Cancellation of unlinked terms in fourth order by the factorisation theorem

Statement

The fourth-order Rayleigh–Schrödinger energy of a closed-shell system contains the renormalisation term −E⁽²⁾⟨ψ₁|ψ₁⟩, which grows as N² for N identical non-interacting atoms. By the identity

1/[(D₁ + D₂)D₁] + 1/[(D₁ + D₂)D₂] = 1/(D₁D₂),   (1)

the disconnected quadruple excitations cancel every part of this term that comes from two double excitations without a common spin-orbital. What remains of it is the sum of the exclusion-principle-violating (EPV) terms, which are linked. The fourth-order energy therefore consists of linked terms and is size extensive: for non-interacting fragments it is the sum of the fragment energies. Problems 1 to 5 prove this under the premises below, and Problems 6 and 7 apply it to two distant Li⁺ ions.

Premises and conventions

(a) The Hamiltonian H = H₀ + λV acts on the determinants built from a finite set of orthonormal spin-orbitals. H₀ is a one-electron operator, diagonal in this set. V is Hermitian, has at most two-electron terms and has real matrix elements. The parameter λ counts orders and is set to 1 at the end.

(b) The reference state |0⟩ is a single determinant with H₀ eigenvalue E⁽⁰⁾, and every empty spin-orbital lies above every occupied one. Each other determinant |J⟩ thus has a positive excitation energy D_J with respect to H₀. It is called a single, double, triple or quadruple according to its rank, the number of its hole–particle pairs.

(c) V has no matrix element between |0⟩ and a single. For Hartree–Fock orbitals this is Brillouin's theorem; in Problem 6 it follows from parity.

The indices μ, ν, ρ, σ label double excitations, each counted once. The operator X_μ = c†_a c†_b c_j c_i moves two electrons from the occupied spin-orbitals i, j to the empty ones a, b. Its excitation energy is D_μ, and v_μ = ⟨0|X_μ† V|0⟩. Two doubles are overlapping if they share at least one spin-orbital, the case μ = ν included, and disjoint otherwise. By the anticommutation rules all X_μ commute, and X_μX_ν = 0 for an overlapping pair. Sums over μ and ν run over ordered pairs.

The operator W = V − ⟨0|V|0⟩ is written in normal order relative to |0⟩. Each of its terms then has two or four fermion operators, with those that annihilate holes or particles standing on the right. The coefficients of these terms are the vertices. A term of the energy is unlinked if its vertices can be divided into two groups with no spin-orbital index in common, and linked otherwise. Fragments are non-interacting if each spin-orbital belongs to one fragment and every vertex with indices on more than one fragment vanishes.

Problem 1. The renormalisation term

Let R = −Σ_J |J⟩⟨J|/D_J, with |0⟩ excluded from the sum. Expand the state as |0⟩ + λψ₁ + λ²ψ₂ + … with ⟨0|ψₙ⟩ = 0 for n ≥ 1, and put S = ⟨ψ₁|ψ₁⟩. Show that

E⁽²⁾ = ⟨0|V|ψ₁⟩,  E⁽³⁾ = ⟨ψ₁|W|ψ₁⟩,  E⁽⁴⁾ = ⟨ψ₁|WRW|ψ₁⟩ − E⁽²⁾S,   (2)

and that the last term is proportional to N² for N identical non-interacting fragments.

Solution. With ψ₀ = |0⟩, the terms of order λⁿ in the Schrödinger equation are

(E⁽⁰⁾ − H₀)ψₙ = Vψₙ₋₁ − E⁽¹⁾ψₙ₋₁ − E⁽²⁾ψₙ₋₂ − … − E⁽ⁿ⁾ψ₀.

Projection on ⟨0| gives E⁽ⁿ⁾ = ⟨0|V|ψₙ₋₁⟩. In particular E⁽¹⁾ = ⟨0|V|0⟩, so that V − E⁽¹⁾ = W. On the excited determinants R is the inverse of E⁽⁰⁾ − H₀, and R|0⟩ = 0. Hence

ψ₁ = RV|0⟩,  ψ₂ = RWψ₁,  ψ₃ = RWψ₂ − E⁽²⁾Rψ₁.

Inserting these into the formula for E⁽ⁿ⁾ and using ⟨0|VR = ⟨ψ₁| gives (2).

By premises (a) and (c), ψ₁ consists of doubles. Define t_μ = −v_μ/D_μ and T = Σ t_μX_μ. Then

ψ₁ = T|0⟩,  E⁽²⁾ = Σ v_μt_μ = −Σ v_μ²/D_μ,  S = Σ t_μ² = Σ v_μ²/D_μ².   (3)

The renormalisation term becomes

E_ren = −E⁽²⁾S = Σ(all μ, ν) v_μ²v_ν²/(D_μ²D_ν).   (4)

For non-interacting fragments v_μ vanishes unless μ lies on one fragment. E⁽²⁾ and S are then each N times the value for one fragment, and E_ren is N² times that value. The terms of (4) with disjoint μ and ν are unlinked, and they include all terms that refer to two different fragments.

Problem 2. The factorisation theorem

Two sequences of steps act independently. The first has the excitation energy Aₖ after k steps and the second has Bₗ after l steps. These energies are positive, and A₀ = B₀ = 0. Interleave m steps of the first with n steps of the second, keeping the order within each sequence, and after every step multiply by the reciprocal of the current total energy Aₖ + Bₗ. Show that the sum over all interleavings is

Φ(m, n) = 1/(A₁⋯Aₘ B₁⋯Bₙ).   (5)

Deduce (1) and

(1/D₁ + 1/D₂)²/(D₁ + D₂) = 1/(D₁²D₂) + 1/(D₁D₂²).   (6)

Solution. If m or n is zero there is one ordering, and (5) holds by definition. Otherwise every interleaving ends with the factor 1/(Aₘ + Bₙ), and its last step belongs either to the first or to the second sequence. Therefore

Φ(m, n) = [Φ(m − 1, n) + Φ(m, n − 1)]/(Aₘ + Bₙ).

Suppose that (5) holds for m + n − 1 steps. The two terms in the bracket are then Aₘ and Bₙ times the right side of (5). Their sum cancels the denominator Aₘ + Bₙ, which completes the induction.

The case m = n = 1, with A₁ = D₁ and B₁ = D₂, is (1). Multiplying (1) by 1/D₁ + 1/D₂ gives (6). The left side of (6) is the sum over the four ways of creating two excitations in either order and removing them again in either order. On the right side the joint denominator D₁ + D₂ has disappeared.

Problem 3. Quadruples in the second-order state

Show that the quadruple part of ψ₂ is

ψ₂(Q) = ½T²|0⟩,   (7)

and that quadruples in the middle resolvent of ⟨ψ₁|WRW|ψ₁⟩ contribute

E_Q = ½ Σ t_μv_νt_ρt_σ M(μν, ρσ),  with M(μν, ρσ) = ⟨0|X_μ†X_ν†X_ρX_σ|0⟩,   (8)

where all four indices are summed.

Solution. To raise the rank from two to four, a term of W must create two holes and two particles, which takes all four of its operators. Its coefficient is v_μ, as its action on |0⟩ shows. The part of W that raises the rank by two is thus U = Σ v_νX_ν, and the quadruple part of Wψ₁ is UT|0⟩.

The state X_μX_ν|0⟩ is either zero or a determinant with excitation energy D_μ + D_ν. The minus signs in R and in t_μ cancel, and

ψ₂(Q) = RUT|0⟩ = Σ v_μv_ν X_μX_ν|0⟩/[(D_μ + D_ν)D_μ].

Since the X operators commute, the coefficient may be replaced by its average over the exchange of μ and ν. By (1) this average is v_μv_ν/(2D_μD_ν) = ½t_μt_ν, which proves (7). No restriction on the sum is needed, because overlapping pairs give the zero vector.

The energy contribution is the scalar product of Wψ₁ with ψ₂(Q). It equals ½⟨0|T†U†T²|0⟩, and writing out the four operators gives (8).

Problem 4. The cancellation

Let E_reg be the part of (8) in which the pairs μ, ν and ρ, σ build the same quadruple in different groupings. Show that

E_Q + E_ren = E_reg + E_EPV,   (9)

E_EPV = Σ(overlapping μ, ν) v_μ²v_ν²/(D_μ²D_ν),   (10)

and that both terms on the right of (9) are linked. Show also that E_EPV is the value of the connected diagrams of (8) in which an overlapping pair is created and removed.

Solution. M is the scalar product of X_μX_ν|0⟩ and X_ρX_σ|0⟩. It vanishes unless μ and ν are disjoint, ρ and σ are disjoint, and the two pairs involve the same eight spin-orbitals. Two cases remain.

In the first case (ρ, σ) is (μ, ν) or (ν, μ), and M = 1. These two possibilities remove the factor ½ in (8) and give the disconnected quadruple term

E_dis = Σ(disjoint μ, ν) t_μ²v_νt_ν = −Σ(disjoint μ, ν) v_μ²v_ν²/(D_μ²D_ν).   (11)

A given unordered pair contributes −v_μ²v_ν² times the right side of (6), with D₁ = D_μ and D₂ = D_ν. This is the factorised sum of its four orderings.

In the second case ρ is neither μ nor ν, and M = ±1. The four spin-orbitals of ρ are then drawn partly from μ and partly from ν, and so are those of σ. All four vertices are joined by common indices. These terms form E_reg, which is therefore linked.

Now E_Q = E_dis + E_reg. Each term of (11) is the negative of the term of (4) with the same μ and ν. The sum of (4) and (11) consequently contains just the overlapping pairs, which is (10) and proves (9). In every term of (10) the doubles μ and ν have a common index, so that E_EPV is linked.

For the diagrams, evaluate M by Wick's theorem and draw each contraction as a line. A contraction joins an operator of X_μ† or X_ν† to one of X_ρ or X_σ. If all four lines of X_μ† end on the same X, those of X_ν† end on the other, and the diagram falls into two pieces. In every other pattern the lines connect all four operators. With C for the sum of the connected patterns,

M(μν, ρσ) = δ_μρ δ_νσ + δ_μσ δ_νρ + C(μν, ρσ).   (12)

Inserted into (8) and summed without restriction, the Kronecker symbols give (Σ t_μ²)(Σ v_νt_ν) = E⁽²⁾S. The unrestricted disconnected diagrams thus cancel E_ren completely.

For an overlapping pair the exclusion principle makes M zero, so that (12) requires C = −δ_μρ δ_νσ − δ_μσ δ_νρ. These connected diagrams contribute −Σ t_μ²v_νt_ν, summed over overlapping pairs, which is (10). Their middle state carries the same hole or particle twice, and this is the sense in which they violate the exclusion principle. They compensate the forbidden terms that were admitted to the disconnected sum when its restriction was lifted.

Problem 5. Linked form and size extensivity

Let E_S, E_D and E_T be the contributions of singles, doubles and triples in the middle resolvent of ⟨ψ₁|WRW|ψ₁⟩. Show that

E⁽⁴⁾ = E_S + E_D + E_T + E_reg + E_EPV   (13)

consists of linked terms, and that the energy through fourth order is additive over non-interacting fragments.

Solution. W changes the rank by at most two, and R excludes the reference. The middle state is therefore a single, double, triple or quadruple, and (13) follows from (2) and (9). It remains to examine the first three terms.

Let a term of W act on the double μ in ψ₁. If it annihilates none of the holes and particles of μ, it consists entirely of creation operators and creates either a single or a double. The first kind has zero coefficient by premise (c), and the second leads to a quadruple. Whenever the middle state has rank one, two or three, the vertex of W thus shares an index with v_μ.

The same argument holds for the two vertices on the left of the middle resolvent. Each hole and particle of the middle state is an index both of the right half and of the left half. Since the middle state is not |0⟩, such an index exists, and the halves are joined. Hence E_S, E_D and E_T are linked. The argument also shows that E⁽³⁾ is linked, because there W takes a double into a double. E⁽²⁾ is linked by (3).

For non-interacting fragments each nonzero vertex has all its indices on one fragment, and two vertices with a common index lie on the same fragment. A linked term therefore lies entirely on one fragment. Its denominators are excitation energies of that fragment, so it has the value that it has for the isolated fragment. The energies E⁽⁰⁾ and E⁽¹⁾ are additive as expectation values of sums of fragment operators. Every order through the fourth is thus the sum of the fragment values, and is proportional to N for N identical fragments.

Problem 6. A model of one Li⁺ ion

Use atomic units, with energies in hartree. Take two non-relativistic electrons and a fixed point nucleus of charge Z = 3. Let H₀ contain the kinetic energy and the nuclear attraction, and let V = 1/r₁₂. As an assumed model, restrict the orbitals to the hydrogenic 1s and the three real hydrogenic 2p orbitals, with |0⟩ = 1s². All numbers below belong to this model. Show that

E⁽²⁾ = −v²/D,  E⁽³⁾ = v²w/D²,  E⁽⁴⁾ = −v²w²/D³ + v⁴/D³,   (14)

and find the constants D, v and w. Identify the EPV term.

Solution. V conserves parity, orbital angular momentum and spin. The singles 1s2p have odd parity, so premise (c) holds. The configuration 2p² has one ¹S state,

|d⟩ = (X_x + X_y + X_z)|0⟩/√3,

where X_x moves both electrons, with their spins, from 1s to 2p_x, and likewise for y and z. The states |0⟩ and |d⟩ span the even ¹S space of the model. The orbital energies are −Z²/2 and −Z²/8, so each double has the excitation energy D = 3Z²/4. Define v = ⟨d|V|0⟩ and w = ⟨d|W|d⟩.

The radial functions, normalised so that the integrals of their squares over r are 1, are

f(r) = 2Z^(3/2) r exp(−Zr) for 1s,  g(r) = Z^(5/2) r² exp(−Zr/2)/√24 for 2p.

With θ the angle between the two position vectors, the spatial functions of |0⟩ and |d⟩ are f(r₁)f(r₂)/(4πr₁r₂) and √3 cos θ g(r₁)g(r₂)/(4πr₁r₂). The multipole expansion

1/r₁₂ = Σₖ [r_min^k/r_max^(k+1)] Pₖ(cos θ),

in which Pₖ is a Legendre polynomial and r_min and r_max are the smaller and the larger radius, leads to the radial integrals

Iₖ[y] = 2 ∫(0 to ∞) dr r^k y(r) ∫(r to ∞) ds s^(−k−1) y(s).   (15)

The integrands needed are polynomials times exponentials, and integration by parts gives

I₀[f²] = 5Z/8,  I₁[fg] = (7·2⁴/3⁷)Z,  I₀[g²] = 93Z/2⁹,  I₂[g²] = 45Z/2⁹.

The angular average of √3 cos θ Pₖ is 1/√3 for k = 1 and zero for other k. That of 3cos²θ Pₖ is 1 for k = 0, 2/5 for k = 2 and zero for other k. Therefore E⁽¹⁾ = I₀[f²] and

v = I₁[fg]/√3,  w = I₀[g²] + (2/5)I₂[g²] − I₀[f²].

For Z = 3 the constants are D = 6.75 hartree, v = 0.08870 hartree and w = −1.225 hartree.

The first-order state is ψ₁ = −(v/D)|d⟩, so that S = v²/D² = 1.727 × 10⁻⁴. Formula (2) gives the second and third orders in (14). In fourth order the middle state is |d⟩, whence E_D = −v²w²/D³ and E_S = 0. Two electrons have no triples or quadruples, so E_T and E_Q vanish.

Each of the three doubles has the matrix element K = v/√3. All nine ordered pairs of them overlap, since they share the 1s holes. By (10), E_EPV = 9K⁴/D³ = v⁴/D³, which completes (14). For one ion the whole renormalisation term is thus the EPV term. The values in hartree are

E⁽²⁾ = −0.001166,  E⁽³⁾ = −2.115 × 10⁻⁴,

E_D = −3.837 × 10⁻⁵,  E_EPV = 2.013 × 10⁻⁷,  E⁽⁴⁾ = −3.816 × 10⁻⁵.

Diagonalisation confirms (14). In the basis |0⟩, |d⟩ the matrix of H − E⁽⁰⁾ − λE⁽¹⁾ has the rows (0, λv) and (λv, Δ), where Δ = D + λw. Its lower eigenvalue is

ε = [Δ − √(Δ² + 4λ²v²)]/2.   (16)

For small λ this is −λ²v²/Δ + λ⁴v⁴/Δ³ + O(λ⁶). Expanding 1/Δ in powers of λ reproduces the three coefficients in (14).

Problem 7. Two distant Li⁺ ions

Take two ions A and B of the model in Problem 6 at a separation L. As the meaning of distant, assume that orbitals on different ions do not overlap in space and that the interaction of the ions is the constant (Z − 2)²/L. This constant shifts all levels equally and is dropped. Show that the pair has

E⁽⁴⁾ = −2v²w²/D³ − 2v⁴/D³ + 4v⁴/D³ = 2(−v²w²/D³ + v⁴/D³),   (17)

where the three terms are E_D, E_dis and E_ren. Evaluate them, check the result by diagonalisation, and find the error made by omitting the quadruples.

Solution. The ions are non-interacting fragments. Six doubles have a nonzero matrix element, three on each ion, all with the value K and the excitation energy D. By (3) the pair has E⁽²⁾ = −2v²/D and S = 2v²/D². The 36 ordered pairs of doubles give E_ren = 36K⁴/D³ = 4v⁴/D³, four times the value for one ion.

In 18 of these pairs the doubles lie on different ions and are disjoint. By (11) they give E_dis = −18K⁴/D³ = −2v⁴/D³. The other 18 overlap and give E_EPV = 2v⁴/D³. A different grouping of one of the quadruples would need a double with spin-orbitals on both ions. Its matrix element vanishes, so E_reg = 0. The linked terms E_S, E_D and E_T are additive by Problem 5, which gives E_D = −2v²w²/D³ and E_S = E_T = 0. This proves (17). The values for the pair, in hartree, are

Middle doubles, E_D: −7.673 × 10⁻⁵
Disconnected quadruples, E_dis: −4.026 × 10⁻⁷
Renormalisation term, E_ren: 8.051 × 10⁻⁷
Remainder E_dis + E_ren = E_EPV: 4.026 × 10⁻⁷
Total, E⁽⁴⁾: −7.633 × 10⁻⁵

For the check, use the product states |00⟩, |d0⟩, |0d⟩ and |dd⟩, in which the first label refers to A and the second to B. The matrix of H − E⁽⁰⁾ − λE⁽¹⁾ for the pair has the rows

(0, λv, λv, 0),
(λv, Δ, 0, λv),
(λv, 0, Δ, λv),
(0, λv, λv, 2Δ).

Four paths of four steps lead from |00⟩ through the quadruple |dd⟩ back to |00⟩. Each contributes −v⁴/(D·2D·D), and their sum is again E_dis = −2v⁴/D³. The matrix is the sum of the one-ion matrices acting on A and on B, so its lowest eigenvalue is 2ε. The coefficient of λ⁴ in 2ε is (17).

Omitting the quadruples deletes the last row and column. The state (|d0⟩ + |0d⟩)/√2 then couples to |00⟩ with the element √2 λv, and the antisymmetric combination decouples. The lowest eigenvalue is (16) with v² replaced by 2v²:

ε′ = [Δ − √(Δ² + 8λ²v²)]/2.

Its second and third orders are twice those of one ion. Its fourth order is −2v²w²/D³ + 4v⁴/D³, which keeps the whole renormalisation term and exceeds (17) by 2v⁴/D³. At λ = 1 the two eigenvalues are 2ε = −0.00284718 hartree and ε′ = −0.00284645 hartree. The truncated pair thus lies 7.33 × 10⁻⁷ hartree above two separately treated ions, at any separation for which the ions are taken as non-interacting.

With the quadruples included, their contribution of −4.026 × 10⁻⁷ hartree removes the unlinked part of the renormalisation term. The fourth-order energy of the two model Li⁺ ions is then −7.633 × 10⁻⁵ hartree, twice the −3.816 × 10⁻⁵ hartree of one ion.

Compared with the renormalisation term E_ren = N²v⁴/D³ of N distant model ions, the disconnected quadruple term E_dis = −N(N − 1)v⁴/D³ has the opposite sign and lacks only the pairs of doubles on the same ion. The figure shows both terms and their sum as curves through the whole values of N, for Z = 3, where v⁴/D³ = 2.013 × 10⁻⁷ hartree. The parts quadratic in N cancel and leave the straight line E_EPV = Nv⁴/D³, as size extensivity requires.

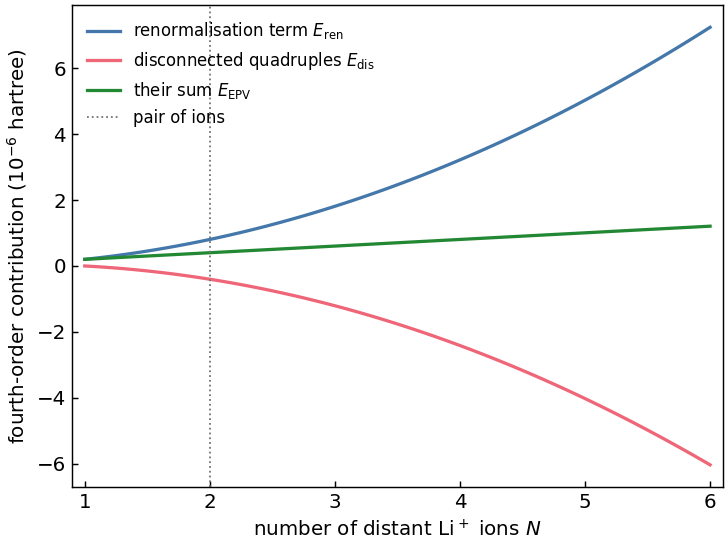

